Mixing entropy and the nucleation temperature of a disilicide in an alloyed monosilicide

I want the temperature at which MSi₂ nucleates from a monosilicide in which a fraction y of the metal sites holds a foreign metal A. The claim I derive is

T(y) = T₀ / [1 + R ln(1−y)/ΔS],  for ΔS > −R ln(1−y),

where T₀ is the nucleation temperature without A, and ΔS is the entropy change of the pure reaction MSi + Si → MSi₂. I then let A enter the disilicide as well, so that the assumption of zero solubility can be tested with a solubility reading.

1. Premises and conventions

Pressure is fixed, temperatures are absolute, and R is the gas constant. All molar quantities refer to one mole of metal atoms, which for the pure reaction is one mole of MSi. My premises are these.

(a) M and A share one metal sublattice in the monosilicide and mix on it at random, with no enthalpy of mixing. The silicon sublattice is unchanged.

(b) A does not enter MSi₂. Section 7 relaxes this.

(c) Silicon is present as a pure phase.

(d) ΔS is positive and constant over the temperatures between T₀ and T(y).

(e) Nucleation sets in when the driving force g, defined as the Gibbs energy released per mole of disilicide formed, reaches a critical value g_c > 0 that does not depend on y or T.

(f) The monosilicide is a large reservoir compared with the nucleus, and the A atoms rejected by the nucleus spread through it.

2. What a fixed critical driving force means

I first connect premise (e) to a nucleation barrier. Take a nucleus of fixed shape and linear size ℓ, with surface area aℓ² and volume bℓ³. Let σ be its net interface energy per area and V the molar volume of the disilicide. Without elastic energy, the work of forming it is

w(ℓ) = aσℓ² − bℓ³g/V.

The derivative is

dw/dℓ = 2aσℓ − 3bℓ²g/V,

which vanishes at ℓ* = 2aσV/(3bg). It is positive below ℓ* and negative above it, so w has a maximum there. Inserting ℓ* gives

w* = aσℓ*²/3 = 4a³σ³V² / (27b²g²).

For a sphere, a = 4π and b = 4π/3, and the prefactor becomes 16π/3. With a, b, σ and V fixed, w* depends on g alone and falls as g grows. The condition g ≥ g_c is then the same as the condition that the barrier lies at or below a fixed value. Premise (e) therefore compares the pure and the alloyed film at equal barrier w*.

3. Chemical potential of MSi in the alloy

Let the monosilicide contain n_M moles of MSi and n_A moles of ASi, with n = n_M + n_A and y = n_A/n. If N_M atoms of M and N_A atoms of A are placed at random on N = N_M + N_A sites, the number of arrangements is N!/(N_M! N_A!). Boltzmann's relation and Stirling's formula for large N give the mixing entropy

S_mix = −R [n_M ln(n_M/n) + n_A ln(n_A/n)].

By premise (a) there is no mixing enthalpy, so the Gibbs energy is

G = n_M μ°(MSi) + n_A μ°(ASi) − T S_mix.

Here μ°(ASi) belongs to ASi in the crystal structure of MSi. I differentiate with respect to n_M at fixed n_A. Writing the bracket in S_mix as n_M ln n_M + n_A ln n_A − n ln n, I get

∂/∂n_M [n_M ln n_M + n_A ln n_A − n ln n] = (ln n_M + 1) − (ln n + 1) = ln(1−y).

The chemical potential of MSi in the alloy is therefore

μ(MSi) = μ°(MSi) + RT ln(1−y).   (1)

Since ln(1−y) is negative for 0 < y < 1, dilution by A lowers the chemical potential of MSi.

4. Driving force for the first nucleus

Let dξ moles of MSi₂ form. This consumes dξ moles of MSi from the alloy and dξ moles of pure Si, while n_A stays the same. The change in Gibbs energy is

dG/dξ = μ°(MSi₂) − μ(MSi) − μ°(Si).

With ΔG°(T) = μ°(MSi₂) − μ°(MSi) − μ°(Si) for the pure reaction and with (1), this becomes

dG/dξ = ΔG°(T) − RT ln(1−y).

The driving force is g = −dG/dξ, so

g(T, y) = −ΔG°(T) + RT ln(1−y).   (2)

The alloying term reduces g by −RT ln(1−y) > 0.

I used a fixed y here. Forming ξ moles of disilicide changes the metal fraction of A in the remaining monosilicide from n_A/n to n_A/(n−ξ), which is a change of yξ/(n−ξ). It goes to zero as ξ/n goes to zero, which is the limit stated in premise (f).

The same limit decides which entropy belongs in (2). If I instead convert all the MSi in one mole of alloy and leave ASi behind in the monosilicide structure, the mixing cost accumulates as

−RT ∫₀^(1−y) ln[(1−y−s)/(1−s)] ds = −RT [(1−y) ln(1−y) + y ln y].

This is the full mixing entropy times T. Divided by the 1−y moles of MSi converted, it exceeds −RT ln(1−y) by −RT y ln y/(1−y), which is positive. The average cost of complete conversion is thus larger than the cost of the first nucleus. Nucleation from a large reservoir takes the partial molar term, −RT ln(1−y).

5. Solving for the nucleation temperature

At constant pressure, dΔG°/dT = −ΔS. With constant ΔS I integrate from T₀ to T:

ΔG°(T) = ΔG°(T₀) − ΔS (T − T₀).   (3)

For y = 0, equation (2) and the nucleation criterion give −ΔG°(T₀) = g_c. Inserting this and (3) into (2) yields

g(T, y) − g_c = ΔS (T − T₀) + RT ln(1−y).   (4)

The value of g_c has dropped out of the right-hand side. At nucleation the left-hand side is zero, so

T [ΔS + R ln(1−y)] = T₀ ΔS.

Dividing by the bracket, which is positive under the stated condition, gives

T(y) = T₀ / [1 + R ln(1−y)/ΔS].   (5)

This is the claimed result. For 0 < y < 1 the denominator lies between 0 and 1, so T(y) > T₀.

The sign condition also settles the direction of the crossing. From (4), ∂g/∂T = ΔS + R ln(1−y). When this is positive, g lies below g_c for T < T(y) and reaches g_c on heating. When it is zero or negative, the right-hand side of (4), written as T[ΔS + R ln(1−y)] − T₀ΔS, is negative at every positive T for which the premises hold. The criterion then has no solution. The composition that separates the two cases is

y_c = 1 − exp(−ΔS/R).   (6)

6. Dilute limit

Let r = R/ΔS. Expanding (5) in y gives

T(y)/T₀ = 1 + r y + (r/2 + r²) y² + O(y³).   (7)

The initial slope of the nucleation temperature is therefore RT₀/ΔS per unit of metal fraction. A small reaction entropy makes the slope large, because a given loss of driving force then takes a larger temperature rise to recover.

The linear term is a lower bound to the rise. To see this, I set θ = −r ln(1−y), which lies between 0 and 1 under the condition of (5). Then

T(y) − T₀ = T₀ θ/(1−θ) > T₀ θ > T₀ r y,

where the last step uses −ln(1−y) > y for 0 < y < 1.

7. Testing the assumption of zero solubility in the disilicide

Now I let the nucleus be M(1−x)A(x)Si₂, with ideal mixing on its metal sublattice. I keep σ, V and the shape independent of x. Let ΔG°_M be the earlier ΔG°, and let ΔG°_A be the corresponding quantity for ASi + Si → ASi₂, with both A compounds in the structures of the M compounds. Equation (1) applied to each component in each phase gives two reaction terms:

B_M = ΔG°_M + RT ln[(1−x)/(1−y)],
B_A = ΔG°_A + RT ln(x/y).

Per mole of metal in the nucleus, the driving force is

g(x) = −(1−x) B_M − x B_A.

When I differentiate, the contributions from the logarithms cancel, since (1−x)·[−1/(1−x)] + x·(1/x) = 0. What remains is

dg/dx = B_M − B_A,  d²g/dx² = −RT/[x(1−x)] < 0.

The driving force is greatest where B_M = B_A. By section 2 this composition has the lowest barrier, and I take it as the composition of the nucleus. The condition reads

x/(1−x) = κ y/(1−y),  κ = exp[(ΔG°_M − ΔG°_A)/(RT)].   (8)

Solving for x gives x = κy/(1−y+κy), and therefore (1−y)/(1−x) = 1 − (1−κ)y. At the maximum g = −B_M, so

g = −ΔG°_M + RT ln[1 − (1−κ)y].

This is equation (2) with y replaced by (1−κ)y. The steps of section 5 then give

T_κ(y) = T₀ / {1 + R ln[1 − (1−κ)y]/ΔS},   (9)

with κ taken at the temperature T_κ and with a positive denominator. For κ = 0 this returns (5). For κ = 1 the logarithm vanishes and there is no shift, and for κ > 1 the nucleation temperature falls. To first order in y the rise is (1−κ)RT₀y/ΔS, so uptake by the disilicide scales the dilute rise by 1−κ.

The ratio κ follows from a solubility measurement. When the two silicides coexist and have exchanged their metals to equilibrium, the reaction ASi + MSi₂ → MSi + ASi₂ has zero Gibbs energy change. The silicon terms cancel, and the condition is again B_M = B_A. If the monosilicide then holds a metal fraction y_m of A and the disilicide a fraction x_m,

κ = [x_m/(1−x_m)] / [y_m/(1−y_m)].   (10)

A second reading checks one requirement of premise (a), that the alloy is a single phase. For this the chosen y has to lie below the solubility limit of A in the monosilicide.

8. Numerical illustration: a dilute Ni(Rh)Si model

I set M = Ni and A = Rh and treat Ni(1−y)Rh(y)Si as a model that obeys the premises above. For the reaction entropy I use an assumed ΔS = 5 J/(mol K), and for the nucleation temperature without Rh an assumed T₀ = 1050 K. The alloy has y = 3 percent of its metal sites filled by Rh. The solubility readings below are made up for this exercise. The resulting temperatures belong to the model and are not measured properties of Ni(Rh)Si.

First I check the condition of (5). The entropy term −R ln(1−y) is 0.253 J/(mol K), which is smaller than ΔS. The limiting composition from (6) is y_c = 0.452, and y lies below it.

With no Rh in the disilicide, (5) gives

T(y) = 1106.0 K,

a rise of 56.0 K. The linear term of (7) gives 52.4 K, which lies below the full rise as the bound requires. The energy balance closes: at T(y) mixing removes 280 J/mol of driving force, and heating from T₀ to T(y) restores 280 J/mol.

Next comes the solubility test. The first reading is a limit of 10 percent Rh on the metal sites of the monosilicide. The chosen y is below it, so the alloy passes as a single solution. The second reading is a coexisting pair, with 4 percent Rh in the monosilicide and 0.2 percent in the disilicide. Equation (10) turns this pair into

κ = 0.0481.

I assume that this κ also holds at the nucleation temperature. Equation (9) then gives

T_κ(y) = 1103.1 K,

a rise of 53.1 K. The uptake of Rh by the disilicide thus lowers the predicted nucleation temperature by 2.87 K, and the fraction 0.949 of the rise found for zero solubility remains.

The curve for zero solubility bends upward away from its linear term, and at y = 10 percent it lies 48.4 K above it. Plotted are T(y) from (5), its linear approximation from (7) and T_κ(y) from (9) up to the solubility limit of the monosilicide, with ΔS = 5 J/(mol K), T₀ = 1050 K and κ = 0.0481 held fixed. Uptake of Rh by the disilicide lowers the curve only slightly, by an amount that grows with y.

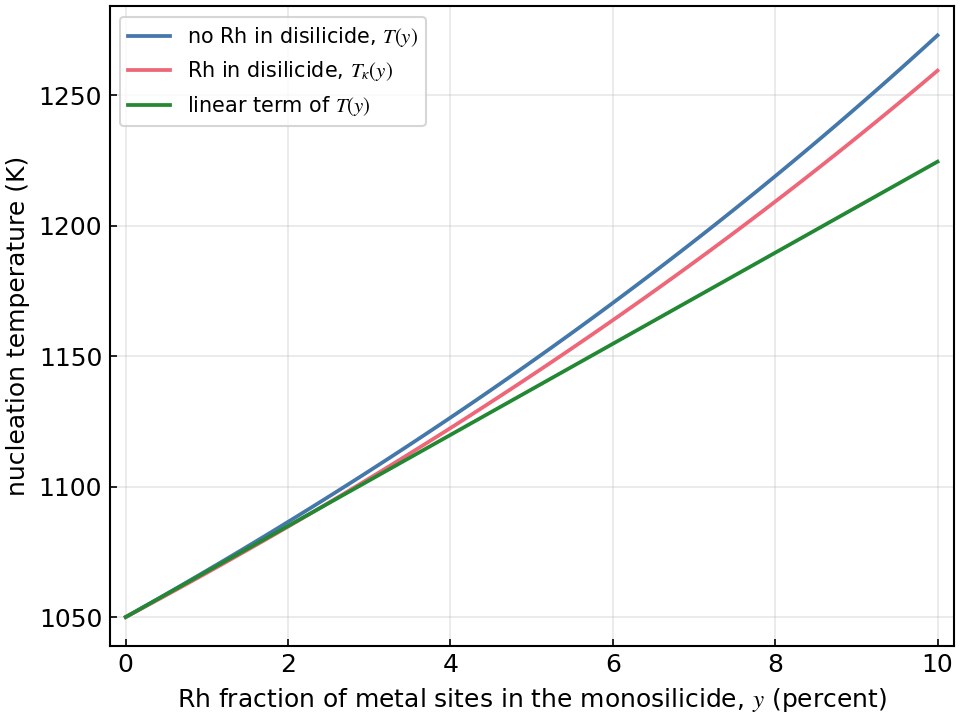

